# Box nuclei, single-layer nuclei and the point where their barriers touch

## Model and conventions

I consider a model contact metal deposited under strong flux on a graphitic two-dimensional channel. A nucleus is a box with a square base of side $L$ and height $h\ge a$, where $a$ is the layer height. Each atom takes up an area $s$ in its layer, so the box holds $L^2h/(sa)$ atoms. I treat $h$ as continuous above $a$, give all free facets the same surface energy $\gamma$, and leave strain, edge and corner energies out of the model.

The work of adhesion $W$ is the energy per area needed to separate film and substrate. Covering the substrate then costs $D=2\gamma-W$ per area, top facet included, and I take $D>0$. A step of height $a$ costs $\gamma a$ per length. The driving force $\Delta\mu$ is the chemical potential of an adatom minus that of an atom in the bulk film metal. The free energy of the nucleus is

$$G(L,h)=-\frac{\Delta\mu}{sa}L^2h+DL^2+4\gamma Lh .$$

**Box nucleus.** Setting $\partial G/\partial h=0$ gives $L=4\gamma sa/\Delta\mu$. Setting $\partial G/\partial L=0$ then gives $h=2saD/\Delta\mu$. At this stationary point

$$G_{\rm box}=\frac{16\gamma^2s^2a^2D}{\Delta\mu^2}.$$

**Flat nucleus.** With $h=a$ held fixed, $G=-(\Delta\mu/s-D)L^2+4\gamma aL$. This has a maximum at finite $L>0$ if and only if $\Delta\mu>sD$. It lies at $L=2\gamma a/(\Delta\mu/s-D)$, with

$$G_{\rm flat}=\frac{4\gamma^2a^2}{\Delta\mu/s-D}.$$

I use the scaled drive $x=\Delta\mu/(sD)$ and the energy $B=4\gamma^2a^2/D$, so that

$$G_{\rm box}=\frac{4B}{x^2},\qquad G_{\rm flat}=\frac{B}{x-1}.$$

**Numbers for the model.** I assume $\gamma$ = 0.5 J/m², $W$ = 0.8 J/m² and $a$ = 0.3 nm, and I assume a simple cubic film, so $s=a^2$. The temperature is 300 K. The adatoms are taken as dilute and non-interacting, with a density set by the balance of impingement and desorption before nucleation. Their density is then proportional to the flux $F$, and $\Delta\mu=k_BT\ln(F/F_e)$, where $F_e$ is the flux that holds them in equilibrium with the bulk film metal. For $F/F_e$ = 10⁶ this gives $\Delta\mu$ = 0.357 eV and $x$ = 3.18.

## Wrong attempt

**This attempt is wrong; its conclusion must not be used.**

1. At $x=2$ both barriers equal $B$.
2. At $x=3/2$ the flat barrier is $2B$ and the box barrier is $16B/9$, so the flat barrier is the higher one below $x=2$.
3. The two curves therefore cross at $x=2$, and above it the flat barrier is the lower one.
4. My drive lies above $x=2$. Flat nuclei take over because their barrier has dropped below $G_{\rm box}$ = 1.11 eV.

Wrong answer: the nucleation barrier is less than 1.11 eV, and the Boltzmann factor $e^{-G/k_BT}$ is greater than 2.11 × 10⁻¹⁹.

## The symptom

I put the same drive into the flat formula and get $G_{\rm flat}$ = 1.29 eV. This is above the supposed upper bound.

The nucleus sizes give a second warning. Differentiating either barrier gives $-dG/d\Delta\mu=n$, the number of atoms in the critical nucleus. At $x=2$ the box has height $2a/x=a$ and side $2\gamma a/D$, and the flat nucleus has the same height and side. They are the same nucleus, so the two curves have equal slopes there. A crossing at an angle is ruled out.

## The faulty line

Line 3 is at fault. Equality at one point and a known order on its left do not fix the order on its right. The difference of the barriers does:

$$G_{\rm flat}-G_{\rm box}=B\left(\frac1{x-1}-\frac4{x^2}\right)=B\,\frac{(x-2)^2}{x^2(x-1)} .$$

For $x>1$ this is never negative, and it vanishes at $x=2$ alone. The zero is double: the curves are tangent, and the flat curve lies above the box curve on both sides.

The flat barrier is compared here with the stationary box barrier, both in units of $B$, as the scaled drive $x$ varies. The two curves touch at $x=2$ without crossing. At the drive of the model, $x$ = 3.18, the flat barrier is again the higher one.

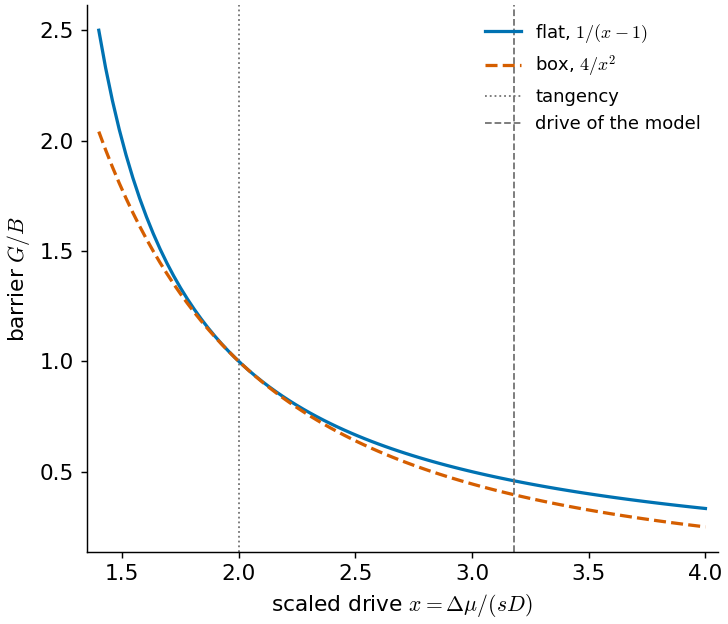

## Mended derivation

Flat nuclei still take over at $x=2$, but the reason is the condition $h\ge a$. I write $h=\eta a$ with $\eta\ge1$ and take $x>1$. At fixed $\eta$,

$$G=-D(\eta x-1)L^2+4\gamma a\eta L$$

is a downward parabola in $L$. Its maximum is at

$$L_r(\eta)=\frac{2\gamma a\eta}{D(\eta x-1)},\qquad G_r(\eta)=B\,\frac{\eta^2}{\eta x-1}.$$

The points $L_r(\eta)$ form a ridge. Any continuous growth path from $L=0$ to the far side must cross it, and a path at fixed $\eta$ climbs no higher than $G_r(\eta)$. The nucleation barrier is therefore the smallest $G_r$ among the allowed heights. Its derivative is

$$\frac{dG_r}{d\eta}=B\,\frac{\eta(\eta x-2)}{(\eta x-1)^2}.$$

- For $1<x<2$ the minimum is at $\eta=2/x>1$. The critical nucleus is a box thicker than one layer, and the barrier is $4B/x^2$.
- For $x\ge2$ the derivative is nowhere negative in the allowed range $\eta\ge1$. The minimum sits at the edge $\eta=1$, and the barrier is $B/(x-1)$.

Hence

$$G^*=\begin{cases}\dfrac{16\gamma^2s^2a^2D}{\Delta\mu^2}, & sD<\Delta\mu\le2sD,\\[2ex]\dfrac{4\gamma^2a^2}{\Delta\mu/s-D}, & \Delta\mu\ge2sD.\end{cases}$$

Above $2sD$ the stationary box would be thinner than one layer. Its lower barrier belongs to a nucleus that the model forbids, so it cannot compete with the flat one.

The value $2sD$ rests on the continuous height. If I allow whole layers alone, $\eta=m$, the barriers are $Bm^2/(mx-1)$, and

$$\frac{m^2}{mx-1}-\frac1{x-1}=\frac{(m-1)(mx-m-1)}{(mx-1)(x-1)} .$$

For $x>1$, the single layer beats $m$ layers once $x>(m+1)/m$. The most demanding case is $m=2$, so the takeover moves to $\Delta\mu=\tfrac32sD$. There the one-layer critical nucleus holds twice as many atoms as the two-layer one, so the two barrier curves have different slopes and cross.

## Size of the error

In the model the continuous-height takeover lies at $2sD$ = 0.225 eV, below the drive of 0.357 eV. The stationary box would have a height of 0.629 layers, which is forbidden. The flat nucleus governs, also when heights are restricted to whole layers.

| Quantity | Value |
|---|---|
| Claimed upper bound on the barrier | 1.11 eV |
| Correct barrier | 1.29 eV |
| Barrier above the claimed bound by | 0.177 eV |
| Correct Boltzmann factor | 2.22 × 10⁻²² |
| Claimed lower bound divided by correct factor | 952 |

The wrong attempt named the right kind of nucleus but put its barrier on the wrong side of the box value. Its guaranteed minimum for the Boltzmann factor is too large by a factor of 952. These values follow from the assumed parameters and describe the model alone.